# Pressure control of the ion flux ratio: NH₃⁺ and NH₄⁺ in an ammonia plasma

**Question.** An ammonia plasma for nitrogen doping delivers two ions to the wafer. The parent ion A is NH₃⁺. The product ion B is NH₄⁺, formed by

$$\mathrm{NH_3^+ + NH_3 \rightarrow NH_4^+ + NH_2}.$$

How does the ammonia pressure set the ratio of their wall fluxes?

## 1. Premises and conventions

1. The plasma fills a plane gap between sheath edges at $x=-L/2$ and $x=+L/2$. It is steady, uniform along the plates and symmetric about $x=0$. The wafer lies on one plate.
2. Ionisation creates A at a local rate $s(x)$ per volume. It creates no B.
3. A is converted to B with rate coefficient $k$ in ammonia of density $n$. Both are uniform, so each parent ion has the conversion frequency $\nu=kn$.
4. A has no other volume loss. B has no volume loss, so recombination with electrons and further reactions are excluded.
5. Ions cross the sheaths without reacting. The flux at a sheath edge is therefore the flux at the wall behind it.
6. All ions reaching the wafer are A or B, each singly charged.

Let $n_A(x)$ and $n_B(x)$ be the ion densities, and let $\Gamma_A$ and $\Gamma_B$ be the fluxes at $x=+L/2$, positive outward. By symmetry the other plate receives the same fluxes. The column densities are

$$C_A=\int_{-L/2}^{L/2}n_A\,dx,\qquad C_B=\int_{-L/2}^{L/2}n_B\,dx .$$

The wall-loss frequency of each ion is its total wall flux divided by its column density:

$$w=\frac{2\Gamma_A}{C_A},\qquad w_B=\frac{2\Gamma_B}{C_B}.$$

## 2. Flux ratio from particle balance

Let $j_A(x)$ and $j_B(x)$ be the fluxes in the $+x$ direction. Steady continuity gives

$$\frac{dj_A}{dx}=s-\nu n_A,\qquad \frac{dj_B}{dx}=\nu n_A .$$

Integrate across the gap. Symmetry gives $j(L/2)-j(-L/2)=2\Gamma$ for each ion, so

$$2\Gamma_A=S-\nu C_A,\qquad 2\Gamma_B=\nu C_A,\qquad S=\int_{-L/2}^{L/2}s\,dx .$$

Insert $2\Gamma_A=wC_A$ and divide the second balance by the first wall flux:

$$\boxed{R\equiv\frac{\Gamma_B}{\Gamma_A}=\frac{\nu}{w}=\frac{kn}{w}}$$

The source strength $S$ has cancelled. The product's loss frequency $w_B$ has not entered: every product ion must reach a wall, however quickly it travels there.

The density ratio behaves differently. From $w_BC_B=\nu C_A$,

$$\frac{C_B}{C_A}=\frac{\nu}{w_B}.$$

At given $\nu$ and $w$, a slower product ion accumulates to a higher density, while its wall flux stays the same.

**Check by following one ion.** Treat $w$ and $\nu$ as constant probabilities per time. A parent ion born at $t=0$ survives to time $t$ with probability $e^{-(w+\nu)t}$. Its probability of conversion is

$$f=\int_0^\infty \nu e^{-(w+\nu)t}\,dt=\frac{\nu}{w+\nu}.$$

Since every product ion reaches a wall, $f$ is also the product's share of the ion flux. The balance result gives the same share, $R/(1+R)=\nu/(w+\nu)$.

## 3. The parent's wall-loss frequency

Take cold ions and isothermal Boltzmann electrons of temperature $T_e$. The individual Bohm speeds are

$$u_A=\sqrt{\frac{k_BT_e}{m_A}},\qquad u_B=\sqrt{\frac{k_BT_e}{m_B}} .$$

First assume that each ion leaves the plasma at its own Bohm speed. Define the edge factor of the parent as its sheath-edge density divided by its mean density:

$$\eta=\frac{n_A(L/2)}{C_A/L}.$$

Then $\Gamma_A=n_A(L/2)\,u_A=\eta C_Au_A/L$, and

$$w=\frac{2\eta u_A}{L}.$$

For ammonia partial pressure $p$ and gas temperature $T_g$, the ideal-gas law gives $n=p/(k_BT_g)$. Hence

$$R=\frac{k\,p\,L}{2\eta u_A k_BT_g}.$$

At given $\eta$, the parent's Bohm speed enters and the product's does not.

**Common exit speed.** Independence of $u_B$ is a statement at fixed $w$. It can be lost if the product affects the parent's exit speed. For singly charged cold ions with sheath-edge density fractions $x_A$ and $x_B$, the marginal Bohm criterion is

$$x_A\frac{u_A^2}{v_A^2}+x_B\frac{u_B^2}{v_B^2}=1 .$$

Individual exit speeds $v_A=u_A$, $v_B=u_B$ satisfy it, because $x_A+x_B=1$. A common speed $v_A=v_B=v$ also satisfies it if

$$v^2=x_Au_A^2+x_Bu_B^2 .$$

With a common speed, the edge densities stand in the ratio of the fluxes, so $x_B=R/(1+R)$. The relation $R=\nu/w$ still holds, now with $w=2\eta v/L$. Let $R_0$ be the ratio for individual speeds at the same $\eta$. Then

$$R=R_0\frac{u_A}{v}=R_0\sqrt{\frac{1+R}{1+R\,m_A/m_B}} .$$

Since $m_B>m_A$, the speed $v$ lies between $u_B$ and $u_A$. Therefore

$$R_0<R<R_0\sqrt{\frac{m_B}{m_A}} .$$

## 4. Pressure as the control variable

Hold $k$ and $T_g$ fixed, and let $w$ vary with pressure. Define $\sigma=d\ln w/d\ln p$. From $R\propto p/w$,

$$\frac{d\ln R}{d\ln p}=1-\sigma .$$

Differentiating $f=R/(1+R)$ gives

$$\frac{df}{d\ln p}=\frac{R}{(1+R)^2}\frac{d\ln R}{d\ln p}=f(1-f)(1-\sigma).$$

At fixed $w$, $\sigma=0$ and $R$ is proportional to $p$. The slope is then $f(1-f)=\tfrac14-(f-\tfrac12)^2$, largest at $f=\tfrac12$, where the two fluxes are equal. The pressure for equal fluxes follows from $kn=w$:

$$p_{1}=\frac{k_BT_g\,w}{k}.$$

**Consequence for dose control.** Each ion carries one nitrogen atom and one elementary charge. An incident ion charge $Q$ per area thus delivers $Q/e$ nitrogen atoms per area, whatever the value of $R$. The number of hydrogen atoms delivered per nitrogen atom does depend on $R$:

$$H=\frac{3\Gamma_A+4\Gamma_B}{\Gamma_A+\Gamma_B}=3+f .$$

These are the incident doses carried by the ions; neutrals are not counted. Ion charge fixes this nitrogen dose, while at fixed $w$ pressure changes the accompanying hydrogen dose.

## 5. Numerical illustration

Consider a model ammonia plasma with $p=$ 0.5 Pa, $T_g=$ 400 K and $L=$ 10 cm. The ion masses are $m_A=$ 17.03 amu and $m_B=$ 18.04 amu. The assumed model parameters are $k_BT_e=$ 3 eV, $\eta=$ 0.5 and $k=$ 2 × 10⁻⁹ cm³/s. Each ion is first given its own Bohm speed.

| Quantity | Value |
|---|---|
| Ammonia density $n$ | 9.05 × 10¹³ cm⁻³ |
| Conversion frequency $\nu=kn$ | 1.81 × 10⁵ s⁻¹ |
| Parent Bohm speed $u_A$ | 4120 m/s |
| Parent wall-loss frequency $w$ | 4.12 × 10⁴ s⁻¹ |
| Flux ratio $R=\Gamma_B/\Gamma_A$ | 4.39 |
| NH₄⁺ share $f$ of the ion flux | 0.815 |
| Hydrogen atoms per nitrogen atom in the ion flux, $H$ | 3.81 |

In this model NH₄⁺ carries the larger flux. With a common exit speed and the same $\eta$, the flux ratio becomes 4.50, between the bounds 4.39 and 4.52.

Return to individual Bohm speeds and hold $w$ fixed. Equal NH₃⁺ and NH₄⁺ fluxes then require an ammonia pressure of 0.114 Pa. At that pressure $f=\tfrac12$ and $H=\tfrac72$, while the nitrogen dose carried by the ions per incident ion charge is unchanged.

As the pressure rises, NH₄⁺ takes over the ion flux from NH₃⁺, and the two shares cross at $p_1=$ 0.114 Pa, where they change most steeply on the logarithmic pressure axis. The curves show $f$ and $1-f$ against ammonia pressure for individual Bohm speeds, with $T_g=$ 400 K, $L=$ 10 cm, $k_BT_e=$ 3 eV, $\eta=$ 0.5 and $k=$ 2 × 10⁻⁹ cm³/s held fixed.

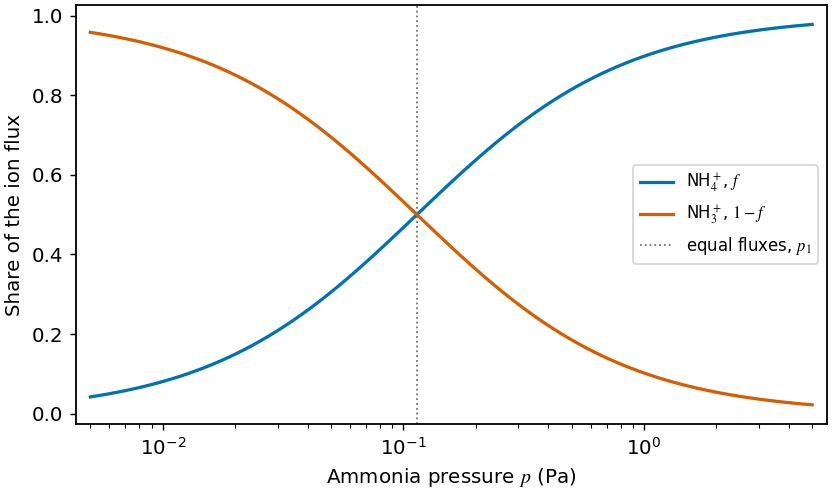

